\section*{Horiuti--Temkin stoichiometric number from tracer rates}

\subsection*{Statement}

A reversible overall reaction runs at steady state through one route of elementary steps. The stoichiometric number $\sigma_i>0$ counts how often step $i$ occurs per overall reaction. A tracer element passes through steps $1,\dots,n$ in series. Let $v_+$ and $v_-$ be the forward and backward tracer rates, expressed as overall reactions per unit time, and let $v=v_+-v_-$ be the net rate. Under the premises below, and for $v\neq 0$,
\begin{equation}
\frac{v_+}{v_-}=\exp\!\left(-\frac{\Delta G}{\bar\sigma RT}\right)=\left(\frac{K}{Q}\right)^{1/\bar\sigma},
\qquad
\bar\sigma=\frac{\sum_{i=1}^{n}\sigma_i\,\Delta G_i}{\sum_{i=1}^{n}\Delta G_i}.
\label{eq:main}
\end{equation}
Here $\Delta G$ is the Gibbs energy of the overall reaction at the prevailing composition, per mole of reaction as written, $\Delta G_i$ is that of step $i$ per mole of step events, $K$ is the equilibrium constant and $Q$ the reaction quotient. If one step $r$ is rate-determining and all others are equilibrated, $\bar\sigma=\sigma_r$. As the composition approaches equilibrium,
\begin{equation}
v=\frac{v_{\mathrm{eq}}\,(-\Delta G)}{\sigma_{\mathrm{eq}}RT}\,\bigl[1+o(1)\bigr],
\label{eq:linear}
\end{equation}
where $v_{\mathrm{eq}}$ is the common limit of $v_+$ and $v_-$, and $\sigma_{\mathrm{eq}}$ is the limit of $\bar\sigma$.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Temperature and gas composition are uniform over the catalyst and constant in time. Gases are ideal. Adsorbed species and vacant sites have chemical potentials $\mu^\circ+RT\ln\theta$, with $\theta$ the coverage.
\item Each step obeys mass action, with event rates $w_i$ forward and $w_{-i}$ backward. Forward is the direction of the overall reaction as written.
\item Each species containing the tracer element is a well-mixed pool. Step $i$ moves tracer atoms from pool $i-1$ to pool $i$. Pool $0$ is the reactant and pool $n$ the product.
\item Labelling changes no rate constant.
\item Steps that do not carry the tracer element are equilibrated: their forward and backward rates tend to infinity at finite net rate.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1: rates and Gibbs energies.} Mass action gives $w_i/w_{-i}=K_i/Q_i$, because the rates are equal at $Q_i=K_i$ and their ratio is inversely proportional to $Q_i$. With $\Delta G_i=-RT\ln(K_i/Q_i)$,
\begin{equation}
\frac{w_i}{w_{-i}}=\exp\!\left(-\frac{\Delta G_i}{RT}\right).
\label{eq:step}
\end{equation}
At steady state each intermediate is formed as fast as it is consumed, so on a single route
\begin{equation}
w_i-w_{-i}=\sigma_i v .
\label{eq:steady}
\end{equation}
For an equilibrated step, $w_i/w_{-i}=1+\sigma_i v/w_{-i}\to1$, hence $\Delta G_i\to0$. The steps multiplied by their $\sigma_i$ add up to the overall reaction, and the intermediates cancel. Since the steps off the tracer path contribute zero,
\begin{equation}
\Delta G=\sum_{i=1}^{n}\sigma_i\,\Delta G_i .
\label{eq:sum}
\end{equation}

\paragraph{Step 2: atom fluxes.} Let one overall reaction transfer $m$ tracer-element atoms, and let one event of step $i$ carry $c_i$ of them. The net atom flux is the same through every step of the series, so $c_i\sigma_i v=mv$ and $c_i=m/\sigma_i$. The one-way atom fluxes are therefore
\begin{equation}
J_i=\frac{m}{\sigma_i}\,w_i,\qquad J_{-i}=\frac{m}{\sigma_i}\,w_{-i}.
\label{eq:flux}
\end{equation}

\paragraph{Step 3: label balance.} Let $x_i$ be the labelled fraction of the tracer element in pool $i$. With $x_0$ and $x_n$ held fixed and the intermediate fractions steady, the same net flux $L$ of labelled atoms crosses every step:
\begin{equation}
J_i x_{i-1}-J_{-i}x_i=L,\qquad i=1,\dots,n .
\label{eq:label}
\end{equation}
Define $p_0=1$ and $p_i=\prod_{k=1}^{i}J_{-k}/J_k$. Multiplying (\ref{eq:label}) by $p_{i-1}/J_i$ gives
\begin{equation}
p_{i-1}x_{i-1}-p_i x_i=L\,\frac{p_{i-1}}{J_i}.
\end{equation}
Summation over $i$ telescopes the left side:
\begin{equation}
L=\frac{x_0-p_n x_n}{S},\qquad S=\sum_{i=1}^{n}\frac{p_{i-1}}{J_i}.
\label{eq:L}
\end{equation}
The forward tracer flux $V_+$ is $L$ for $x_0=1$, $x_n=0$. The backward flux $V_-$ is $-L$ for $x_0=0$, $x_n=1$. Thus $V_+=1/S$ and $V_-=p_n/S$. The rates per overall reaction are $v_\pm=V_\pm/m$, and (\ref{eq:flux}) gives
\begin{equation}
\frac{1}{v_+}=\sum_{i=1}^{n}\frac{\sigma_i\,p_{i-1}}{w_i}.
\label{eq:vplus}
\end{equation}
If all atoms are labelled, every $x_i=1$ and $L$ is the total net flux $mv$. Equation (\ref{eq:L}) then yields $mv=V_+-V_-$, which confirms $v=v_+-v_-$.

\paragraph{Step 4: the ratio.} The factors $m/\sigma_i$ cancel in $J_i/J_{-i}$, so (\ref{eq:step}) gives
\begin{equation}
\frac{v_+}{v_-}=\frac{1}{p_n}=\prod_{i=1}^{n}\frac{w_i}{w_{-i}}
=\exp\!\left(-\frac{1}{RT}\sum_{i=1}^{n}\Delta G_i\right).
\label{eq:product}
\end{equation}
Each step enters this sum once, whereas it enters $\Delta G$ with weight $\sigma_i$. By (\ref{eq:sum}) and the definition of $\bar\sigma$, $\sum_i\Delta G_i=\Delta G/\bar\sigma$. Inserting this and $\Delta G=-RT\ln(K/Q)$ proves (\ref{eq:main}).

For $v\neq0$, (\ref{eq:steady}) gives all non-zero $\Delta G_i$ the same sign. The weights $\Delta G_i/\sum_k\Delta G_k$ are then non-negative and add up to one, so $\bar\sigma$ lies between the smallest and the largest $\sigma_i$ of the non-equilibrated steps.

\paragraph{Step 5: one rate-determining step.} If $\Delta G_i=0$ for all $i\neq r$, the average reduces to $\bar\sigma=\sigma_r$. In (\ref{eq:vplus}) the terms with $i\neq r$ vanish and $p_{r-1}=1$, so $v_+=w_r/\sigma_r$. The tracer rate $v_+$ thus differs from the event rate $w_r$ by the factor $\sigma_r$.

\paragraph{Step 6: near equilibrium.} Let the composition approach an equilibrium state at which the event rates have finite positive limits $w_i^{\mathrm{eq}}$. By (\ref{eq:step}) and (\ref{eq:steady}),
\begin{equation}
-\frac{\Delta G_i}{RT}=\ln\!\left(1+\frac{\sigma_i v}{w_{-i}}\right)=\frac{\sigma_i v}{w_i^{\mathrm{eq}}}\,\bigl[1+o(1)\bigr].
\end{equation}
Inserting this in $\bar\sigma$, and $p_i\to1$ in (\ref{eq:vplus}), gives the limits
\begin{equation}
\sigma_{\mathrm{eq}}=\frac{\sum_i\sigma_i^2/w_i^{\mathrm{eq}}}{\sum_i\sigma_i/w_i^{\mathrm{eq}}},
\qquad
\frac{1}{v_{\mathrm{eq}}}=\sum_i\frac{\sigma_i}{w_i^{\mathrm{eq}}}.
\label{eq:eqlimits}
\end{equation}
Equation (\ref{eq:main}) gives
\begin{equation}
v=v_+-v_-=v_-\left[\exp\!\left(-\frac{\Delta G}{\bar\sigma RT}\right)-1\right].
\end{equation}
Expanding the exponential to first order, with $v_-\to v_{\mathrm{eq}}$ and $\bar\sigma\to\sigma_{\mathrm{eq}}$, proves (\ref{eq:linear}). $\blacksquare$

\subsection*{Illustration: ammonia synthesis on a model iron surface}

The overall reaction is $\mathrm{N_2+3H_2\rightleftharpoons 2NH_3}$. The assumed mechanism, with $*$ a surface site, is
\begin{equation}
\begin{array}{lll}
1: & \mathrm{N_2}+2*\rightleftharpoons 2\,\mathrm{N}* & \sigma_1=1\\
2: & \mathrm{N}*+\mathrm{H}*\rightleftharpoons \mathrm{NH}*+* & \sigma_2=2\\
3: & \mathrm{NH}*+\mathrm{H}*\rightleftharpoons \mathrm{NH_2}*+* & \sigma_3=2\\
4: & \mathrm{NH_2}*+\mathrm{H}*\rightleftharpoons \mathrm{NH_3}*+* & \sigma_4=2\\
5: & \mathrm{NH_3}*\rightleftharpoons \mathrm{NH_3}+* & \sigma_5=2\\
\mathrm{H}: & \mathrm{H_2}+2*\rightleftharpoons 2\,\mathrm{H}* & \sigma_{\mathrm H}=3
\end{array}
\end{equation}
Labelled nitrogen passes through steps 1 to 5 with $m=2$. Step H carries no nitrogen and is taken as equilibrated. If step 1 is rate-determining, $\bar\sigma=1$. If the non-equilibrated steps all lie among 2 to 5, $\bar\sigma=2$, however $\Delta G$ is divided among them.

The temperature is 700 K, and the partial pressures are 100 kPa of $\mathrm{N_2}$, 300 kPa of $\mathrm{H_2}$ and 2 kPa of $\mathrm{NH_3}$. The standard pressure is $p^\circ=$ 100 kPa, and the equilibrium constant is assumed to be $K=$ 0.0001. Then
\begin{equation}
Q=\frac{(p_{\mathrm{NH_3}}/p^\circ)^2}{(p_{\mathrm{N_2}}/p^\circ)(p_{\mathrm{H_2}}/p^\circ)^3}
\end{equation}
gives $K/Q=$ 6.75 and $\Delta G=$ −11.1 kJ/mol. The predicted ratio $v_+/v_-$ is 6.75 for $\bar\sigma=1$ and 2.60 for $\bar\sigma=2$.

Let illustrative tracer readings, in moles of nitrogen atoms per kilogram of catalyst and second, be $V_+=$ 0.0124 with labelled $\mathrm{N_2}$ and $V_-=$ 0.0020 with labelled $\mathrm{NH_3}$, each referred to full labelling of its source. The net rate is $v=(V_+-V_-)/2=$ 0.00520 mol/(kg s), and the ratio is $v_+/v_-=$ 6.20. Solving (\ref{eq:main}) for the stoichiometric number,
\begin{equation}
\bar\sigma=\frac{\ln(K/Q)}{\ln(v_+/v_-)},
\end{equation}
gives $\bar\sigma=$ 1.05, which is nearer to 1 than to 2.

At which ammonia pressures can the tracer ratio tell $\bar\sigma=1$ from $\bar\sigma=2$? The plot shows $v_+/v_-$ from (\ref{eq:main}) for both values against $p_{\mathrm{NH_3}}$, with $\mathrm{N_2}$ held at 100 kPa, $\mathrm{H_2}$ at 300 kPa and $K$ at 0.0001, together with the illustrative reading, which lies just below the line for $\bar\sigma=1$. The two lines cross at $v_+/v_-=1$ at the equilibrium pressure of 5.20 kPa, where the ratio no longer distinguishes them, and they separate on moving away from it to either side.

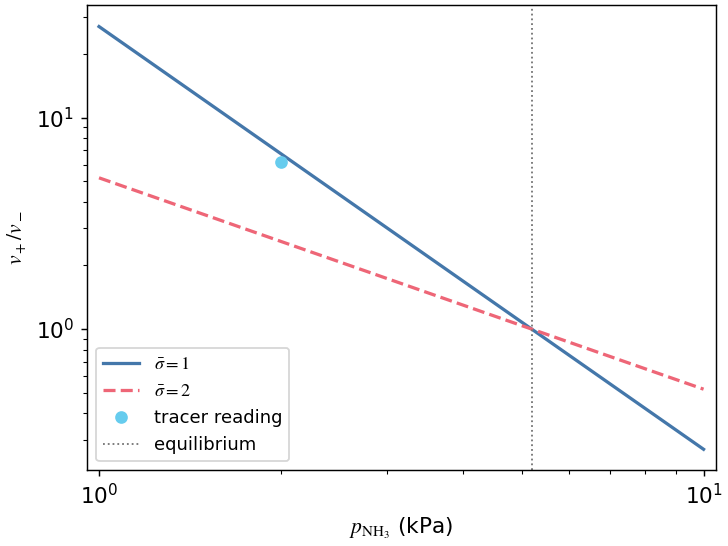

The excess over 1 shows how $\Delta G$ is divided. With $B=\sum_{i=2}^{5}\Delta G_i$, the two sums are $\Delta G_1+2B=\Delta G$ and $\Delta G_1+B=\Delta G/\bar\sigma$. Eliminating $B$,
\begin{equation}
\frac{\Delta G_1}{\Delta G}=\frac{2}{\bar\sigma}-1 .
\end{equation}
Dissociation of $\mathrm{N_2}$ accounts for 91.1 percent of $\Delta G$ in this model, and steps 2 to 5 together account for the remaining 8.90 percent.